# Appendix: The cusp-determined exponent in the LCAO orbital of a one-electron diatomic

## 1. Premises and units

One particle of charge $-e$ and isotropic mass $m^*$ moves nonrelativistically in the field of two fixed point charges $+Ze$, with $Z>0$. The charges, called nuclei below, sit at points A and B a distance $R>0$ apart. All Coulomb interactions are divided by one dielectric constant $\varepsilon$, the same at every distance. A molecule in vacuum is the case $\varepsilon=1$, $m^*=m_e$. Lengths and energies are measured in the effective-mass units

$$
a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{m^*a^{*2}}=\frac{e^2}{4\pi\varepsilon_0\varepsilon a^*}. \tag{1}
$$

With $r_A$ and $r_B$ the distances of the particle from the nuclei, the Hamiltonian is

$$
H=-\frac12\nabla^2-\frac{Z}{r_A}-\frac{Z}{r_B}. \tag{2}
$$

The repulsion of the nuclei is a constant at fixed $R$ and is omitted, so that zero energy belongs to the particle at rest at infinity. For the bound eigenfunctions $\Psi$ of (2) we use Kato's regularity theorem: $\Psi$ is continuous and has bounded first derivatives. Away from the nuclei the potential is smooth, and so is $\Psi$.

The trial function is the linear combination of atomic orbitals (LCAO)

$$
\psi_\sigma=\phi_A+\sigma\phi_B,\qquad \phi_A=e^{-\zeta r_A},\qquad \phi_B=e^{-\zeta r_B},\qquad \sigma=\pm1, \tag{3}
$$

with a real exponent $\zeta>0$, which makes it square integrable. Inversion through the midpoint of AB exchanges $r_A$ and $r_B$. It leaves $H$ unchanged and multiplies $\psi_\sigma$ by $\sigma$, so $\psi_+$ is gerade and $\psi_-$ is ungerade. No normalisation factor is attached, because it cancels from every ratio formed below.

The exponent is to be fixed by requiring that $\psi_\sigma$ obey, at both nuclei, the spherically averaged cusp condition that the eigenfunctions obey.

## 2. The averaged cusp condition

Take spherical coordinates $(r,\theta,\varphi)$ about A, with $r=r_A$ and with $\theta$ measured from the direction towards B. The spherical average of a function $f$ about A is

$$
\bar f(r)=\frac{1}{4\pi}\int_0^{2\pi}d\varphi\int_0^\pi f(r,\theta,\varphi)\,\sin\theta\,d\theta . \tag{4}
$$

If $f$ is continuous at A, then $\bar f(r)\to f(A)$ as $r\to0$.

The Schrödinger equation $H\Psi=E\Psi$ can be written as

$$
\nabla^2\Psi=-2\left(\frac{Z}{r_A}+\frac{Z}{r_B}+E\right)\Psi . \tag{5}
$$

Integrate it over the shell $\delta<r_A<r$, with $r<R$, which contains neither nucleus. By the divergence theorem the left side becomes the flux of $\nabla\Psi$ through the outer sphere minus the flux through the inner sphere. The outer flux is $4\pi r^2\bar\Psi'(r)$, where the prime denotes $d/dr$. The inner flux is $O(\delta^2)$ because the gradient is bounded, and it vanishes as $\delta\to0$. Division by $4\pi$ gives

$$
r^2\bar\Psi'(r)=-2Z\int_0^r t\,\bar\Psi(t)\,dt-\frac{1}{2\pi}\int_{r_A<r}\left(\frac{Z}{r_B}+E\right)\Psi\,d^3r . \tag{6}
$$

By continuity the first integral is $\tfrac12r^2\Psi(A)+o(r^2)$. The second has a bounded integrand for small $r$ and extends over a volume $4\pi r^3/3$, so it is $O(r^3)$. Dividing by $r^2$ and letting $r\to0$ yields Kato's electron–nucleus cusp condition,

$$
\bar\Psi'(0)=-Z\,\Psi(A). \tag{7}
$$

The energy and the charge at B have dropped out. The same argument with the labels exchanged gives the corresponding condition at B.

## 3. Spherical average of the LCAO function

The orbital $\phi_A$ is spherical about A, so its average is

$$
\bar\phi_A(r)=e^{-\zeta r}=1-\zeta r+O(r^2). \tag{8}
$$

For $\phi_B$ the law of cosines gives $r_B^2=R^2+r^2-2Rr\cos\theta$. At fixed $r$ this implies $r_B\,dr_B=Rr\sin\theta\,d\theta$. For $r<R$ the distance $r_B$ runs from $R-r$ to $R+r$ as $\theta$ runs from $0$ to $\pi$. Hence

$$
\bar\phi_B(r)=\frac12\int_0^\pi e^{-\zeta r_B}\sin\theta\,d\theta=\frac{1}{2Rr}\int_{R-r}^{R+r}t\,e^{-\zeta t}\,dt . \tag{9}
$$

An antiderivative of $te^{-\zeta t}$ is $-(1+\zeta t)e^{-\zeta t}/\zeta^2$. Inserting the limits and collecting $e^{\zeta r}$ and $e^{-\zeta r}$ into hyperbolic functions gives

$$
\bar\phi_B(r)=\frac{e^{-\zeta R}}{\zeta^2Rr}\Big[(1+\zeta R)\sinh\zeta r-\zeta r\cosh\zeta r\Big]. \tag{10}
$$

The bracket is odd in $r$ and has the expansion $\zeta^2Rr+\tfrac16(\zeta R-2)\zeta^3r^3+O(r^5)$. The average is therefore even in $r$:

$$
\bar\phi_B(r)=e^{-\zeta R}\left[1+\frac16\left(\zeta^2-\frac{2\zeta}{R}\right)r^2+O(r^4)\right]. \tag{11}
$$

Equation (11) has a constant term and no linear term. The orbital centred on B thus contributes to the value of $\psi_\sigma$ at A and contributes nothing to its averaged slope there. Adding (8) and $\sigma$ times (11),

$$
\psi_\sigma(A)=1+\sigma e^{-\zeta R},\qquad \bar\psi_\sigma'(0)=-\zeta . \tag{12}
$$

Since $\zeta R>0$, the value $\psi_\sigma(A)$ is positive for both parities, and we may define the cusp ratio

$$
\kappa_\sigma(\zeta)=-\frac{\bar\psi_\sigma'(0)}{\psi_\sigma(A)}=\frac{\zeta}{1+\sigma e^{-\zeta R}} . \tag{13}
$$

## 4. The equation for the exponent and its solution

Condition (7), imposed on $\psi_\sigma$, reads $\kappa_\sigma=Z$. With (13) this is the central result,

$$
\boxed{\;\zeta=Z\left(1+\sigma e^{-\zeta R}\right)\;} \tag{14}
$$

with $\sigma=+1$ for the gerade and $\sigma=-1$ for the ungerade function. By inversion symmetry the value and the averaged slope at B are $\sigma$ times those at A. Their ratio is again (13), so one equation secures the cusp at both nuclei.

The atomic exponent $\zeta=Z$ does not solve (14) at any finite $R$. By (13) it gives $\kappa_\sigma(Z)=Z/(1+\sigma e^{-ZR})$, which lies below $Z$ for the gerade and above $Z$ for the ungerade function.

### Existence and uniqueness

Introduce $y=\zeta/Z$ and $s=ZR$. Equation (14) becomes

$$
y=1+\sigma e^{-sy}, \tag{15}
$$

so $\zeta/Z$ depends on charge and separation through the single product $ZR$.

For $\sigma=+1$, the inequality $0<e^{-sy}<1$ confines every positive root to $1<y<2$. Solving (15) for $s$ gives

$$
s=\frac{-\ln(y-1)}{y},\qquad 1<y<2 . \tag{16}
$$

On this interval both $-\ln(y-1)$ and $1/y$ are positive and strictly decreasing, and so is their product. It tends to $+\infty$ as $y\to1$ and to $0$ as $y\to2$. Each $s>0$ therefore corresponds to one and only one root. The gerade exponent $\zeta_+$ exists at every separation and falls continuously and monotonically from $2Z$ to $Z$ as $R$ grows from zero to infinity.

For $\sigma=-1$, equation (15) has the root $y=0$ at every $s$. It makes $\psi_-$ vanish identically and is excluded by the premise $\zeta>0$. A positive root must lie in $0<y<1$, where

$$
s=\frac{-\ln(1-y)}{y}=1+\frac y2+\frac{y^2}{3}+\cdots . \tag{17}
$$

All coefficients of the series are positive, so $s$ increases strictly with $y$, from $1$ at $y\to0$ to $+\infty$ at $y\to1$. The ungerade exponent $\zeta_-$ therefore exists if and only if

$$
ZR>1 . \tag{18}
$$

It is then unique and rises monotonically from $0$ to $Z$ as $R$ grows from $1/Z$ to infinity. The threshold can also be read from (13). Because $1-e^{-\zeta R}<\zeta R$, the ratio $\kappa_-$ exceeds $1/R$ for every $\zeta>0$. For $R\le1/Z$ the cusp of the ungerade function (3) is then too steep whatever exponent is chosen.

### Closed form

Put $w=(y-1)s=(\zeta-Z)R$. Equation (15) gives $w=\sigma s\,e^{-s}e^{-w}$, that is,

$$
w\,e^{w}=\sigma s\,e^{-s}. \tag{19}
$$

The Lambert function $W_0$ is the inverse of $we^w$ on $w\ge-1$. For $\sigma=+1$ the right side of (19) is positive, and the single real solution is given by $W_0$. For $\sigma=-1$ and $s>1$ the right side lies between $-e^{-1}$ and $0$, and there are two real solutions, one on each side of $w=-1$. The lower one is $w=-s$, the excluded root $y=0$. The upper one is given by $W_0$. In both cases

$$
\zeta_\sigma=Z+\frac1R\,W_0\!\left(\sigma ZR\,e^{-ZR}\right), \tag{20}
$$

for $R>0$ if $\sigma=+1$ and for $R>1/Z$ if $\sigma=-1$.

## 5. Limits

The limits are interpreted with a one-centre identity. For a spherical function $\nabla^2=r^{-2}\partial_r\,r^2\partial_r$, and hence

$$
-\frac12\nabla^2e^{-\zeta r}=\left(-\frac{\zeta^2}{2}+\frac{\zeta}{r}\right)e^{-\zeta r}. \tag{21}
$$

Thus $e^{-\zeta r}$ is an eigenfunction, with energy $-\zeta^2/2$, for a single nucleus of charge $\zeta$. Being nodeless, it is the ground state.

**United atom, gerade.** The $y$ derivative of $y-1-e^{-sy}$ equals $1$ at $s=0$. By the implicit function theorem the root is a power series, $y=2+c_1s+c_2s^2+O(s^3)$. Substitution gives $1+e^{-sy}=2-2s+(2-c_1)s^2+O(s^3)$. Comparing coefficients in (15) yields $c_1=-2$ and $c_2=4$, so

$$
\zeta_+=Z\left[2-2ZR+4(ZR)^2+O\big((ZR)^3\big)\right]. \tag{22}
$$

As $R\to0$ the trial function tends to $2e^{-2Zr}$, which by (21) is the ground state of the united atom of charge $2Z$.

**Separated atoms.** For large $s$ the argument $u=\sigma se^{-s}$ of $W_0$ is small. Inverting $u=w+w^2+O(w^3)$ gives $W_0(u)=u-u^2+O(u^3)$, and (20) becomes

$$
\zeta_\sigma=Z\left[1+\sigma e^{-ZR}-ZR\,e^{-2ZR}+O\big((ZR)^2e^{-3ZR}\big)\right]. \tag{23}
$$

Both exponents tend to $Z$, the gerade one from above and the ungerade one from below. Each orbital in (3) then becomes the ground state of an isolated atom of charge $Z$.

**Threshold, ungerade.** Inverting the series (17) about $s=1$ gives

$$
\zeta_-=Z\left[2(ZR-1)-\tfrac83(ZR-1)^2+O\big((ZR-1)^3\big)\right]. \tag{24}
$$

The decay length $1/\zeta_-$ diverges as $R$ approaches $1/Z$ from above.

## 6. The local energy at a nucleus

The local energy $E_L=H\psi_\sigma/\psi_\sigma$ is a constant for an eigenfunction. Applying (21) to each orbital in (3) gives

$$
H\psi_\sigma=-\frac{\zeta^2}{2}\psi_\sigma+\frac{\zeta\phi_A-Z\psi_\sigma}{r_A}+\frac{\sigma\zeta\phi_B-Z\psi_\sigma}{r_B}. \tag{25}
$$

Write $q=e^{-\zeta R}$. Near A we have $r_B=R-r\cos\theta+O(r^2)$, so that $\phi_B=q\,[1+\zeta r\cos\theta+O(r^2)]$. The numerator of the $1/r_A$ term is then

$$
\zeta\phi_A-Z\psi_\sigma=\big[\zeta-Z(1+\sigma q)\big]-\zeta r\big[\zeta-Z+\sigma Zq\cos\theta\big]+O(r^2). \tag{26}
$$

The other two terms of (25) are bounded near A. Dividing by $\psi_\sigma=1+\sigma q+O(r)$ and using (13),

$$
E_L=\frac{\kappa_\sigma-Z}{r}+O(1). \tag{27}
$$

The local energy is therefore bounded near the nuclei if and only if (14) holds.

When (14) holds, $\sigma Zq=\zeta-Z$ and $\psi_\sigma(A)=\zeta/Z$. The first bracket of (26) vanishes, and the second becomes $(\zeta-Z)(1+\cos\theta)$. The last term of (25) tends to $\zeta(\sigma q-1)/R$, which after division by $\zeta/Z$ is $(\zeta-2Z)/R$. Collecting the three terms,

$$
\lim_{r\to0}E_L=-\frac{\zeta_\sigma^2}{2}-Z(\zeta_\sigma-Z)(1+\cos\theta)-\frac{2Z-\zeta_\sigma}{R}. \tag{28}
$$

This limit depends on the direction of approach. Its value at $\theta=\pi$ exceeds that at $\theta=0$ by the signed amount

$$
\Delta_\sigma=2Z(\zeta_\sigma-Z), \tag{29}
$$

which is nonzero at every finite $R$. The cusp-determined exponent thus removes the pole of the local energy and leaves a finite discontinuity. By (27) and (29), no exponent makes (3) an eigenfunction of (2) at finite $R>0$.

## 7. The energy at a given exponent

The energy that goes with any choice of $\zeta$ follows from (25). The one-centre integrals are $N=\langle\phi_A|\phi_A\rangle=\pi/\zeta^3$ and $\langle\phi_A|r_A^{-1}|\phi_A\rangle=\zeta N$. For the two-centre integrals use the prolate spheroidal coordinates $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R\in[-1,1]$. After integration over the azimuth the volume element is $\tfrac14\pi R^3(\xi^2-\eta^2)\,d\xi\,d\eta$. With $x=\zeta R$,

$$
S=\frac{\langle\phi_A|\phi_B\rangle}{N}=\frac{x^3}{4}\iint(\xi^2-\eta^2)\,e^{-x\xi}\,d\xi\,d\eta=\left(1+x+\frac{x^2}{3}\right)e^{-x}, \tag{30}
$$

$$
J=\frac{\langle\phi_A|r_B^{-1}|\phi_A\rangle}{N}=\frac{\zeta x^2}{2}\iint(\xi+\eta)\,e^{-x(\xi+\eta)}\,d\xi\,d\eta=\frac{1-(1+x)e^{-2x}}{R}, \tag{31}
$$

$$
K=\frac{\langle\phi_A|r_A^{-1}|\phi_B\rangle}{N}=\frac{\zeta x^2}{2}\iint(\xi-\eta)\,e^{-x\xi}\,d\xi\,d\eta=\zeta(1+x)e^{-x}. \tag{32}
$$

Inversion symmetry gives $\langle\phi_A|r_B^{-1}|\phi_B\rangle=NK$, $\langle\psi_\sigma|\psi_\sigma\rangle=2N(1+\sigma S)$ and $\langle\psi_\sigma|H\psi_\sigma\rangle=2\langle\phi_A|H\psi_\sigma\rangle$. Projected on $\phi_A$ and divided by $N$, the three terms of (25) are, in order, $-\tfrac12\zeta^2(1+\sigma S)$, $\zeta(\zeta-Z)-\sigma ZK$ and $\sigma(\zeta-Z)K-ZJ$. The expectation value of $H$ is therefore

$$
E_\sigma(\zeta)=-\frac{\zeta^2}{2}+\frac{\zeta(\zeta-Z)-ZJ+\sigma(\zeta-2Z)K}{1+\sigma S}. \tag{33}
$$

By the variational principle, $E_\sigma(\zeta)$ is an upper bound to the lowest eigenvalue of parity $\sigma$ for every $\zeta>0$.

## 8. Illustration: an ionised donor pair in silicon

Consider one electron shared by two singly charged donors, so that $Z=1$, at a separation of 4 nm. The model has a single isotropic parabolic conduction valley with an assumed mass of 0.3 $m_e$. The donors are point charges screened by the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute). The function $\psi_\sigma$ is the envelope function, and energies are counted from the conduction-band edge. The results below are those of this model.

Equation (1) gives a length unit $a^*$ of 2.06 nm and an energy unit $E^*$ of 59.6 meV. The reduced separation $s=ZR$ is 1.938. By (18) the ungerade exponent exists for separations above $a^*$, and the pair meets this condition.

Equation (20) gives 1.115 for $\zeta_+$ and 0.7791 for $\zeta_-$, in units of $1/a^*$. The table sets these beside the atomic exponent $\zeta=1$ and the exponent that minimises (33), found numerically on $\tfrac12\le\zeta\le2$. The cusp ratio is that of (13), and the cusp condition requires it to equal 1.

| State | Choice of exponent | $\zeta$ (units of $1/a^*$) | Decay length (nm) | Cusp ratio $\kappa_\sigma$ | Energy (meV) |
|---|---|---|---|---|---|
| gerade | atomic | 1 | 2.06 | 0.874 | -63.57 |
| gerade | cusp-determined | 1.115 | 1.85 | 1 | -65.10 |
| gerade | energy-minimising | 1.252 | 1.65 | 1.150 | -65.73 |
| ungerade | atomic | 1 | 2.06 | 1.168 | -39.07 |
| ungerade | cusp-determined | 0.779 | 2.65 | 1 | -39.03 |
| ungerade | energy-minimising | 0.890 | 2.32 | 1.083 | -39.43 |

In the gerade state the cusp condition contracts the orbitals and lowers the energy relative to the atomic exponent, and $\zeta_+$ lies between the atomic and the energy-minimising values. In the ungerade state it expands the orbitals beyond the energy minimum, and the energy is higher than with the atomic exponent. Imposing the cusp therefore need not lower the energy.

The cusp-determined ungerade exponent falls to zero as the donors approach to $R=a^*$, or 2.06 nm, and below this threshold only the excluded root $\zeta=0$ remains, whereas the energy-minimising exponent stays positive. The figure shows the exponents (20) and those that minimise (33) against the separation, for both parities, with $Z=1$, $\varepsilon$ = 11.7 and $m^*$ = 0.3 $m_e$ held fixed. Both gerade exponents rise towards the united-atom value 2 at small $R$, and all four curves approach the atomic value 1 at large $R$.

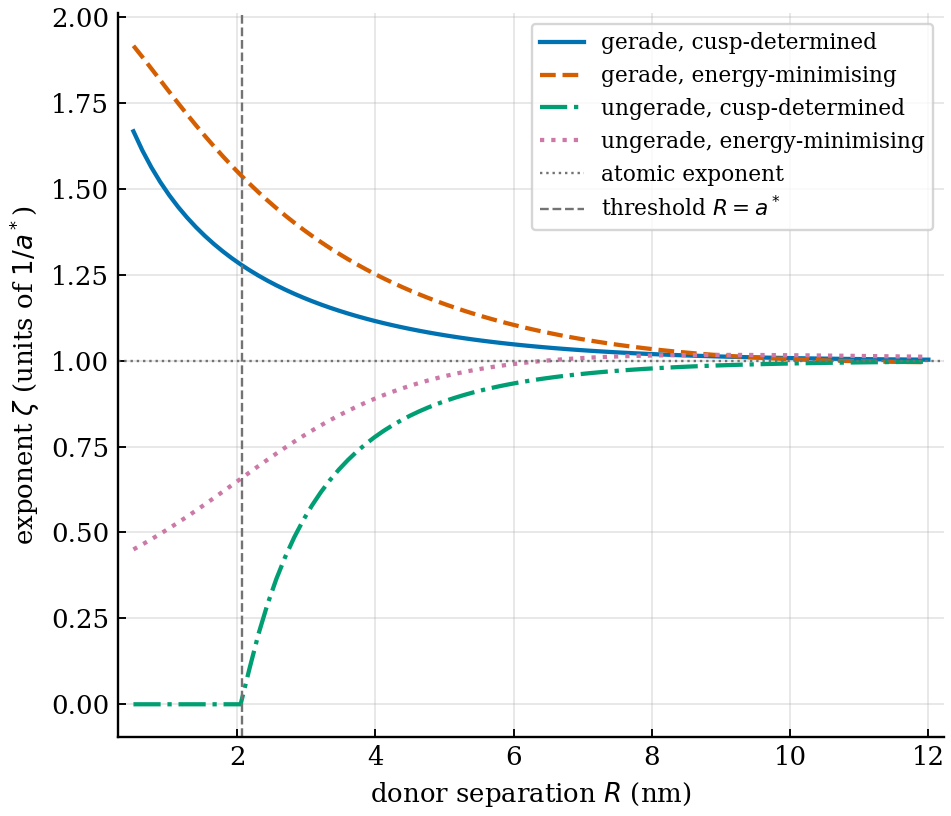

Both energy-minimising exponents have cusp ratios above 1, so by (27) their local energies diverge to $+\infty$ at the donors. With the cusp-determined exponents the local energy is bounded there, and the discontinuity (29) that remains is 13.7 meV in the gerade state and −26.3 meV in the ungerade state.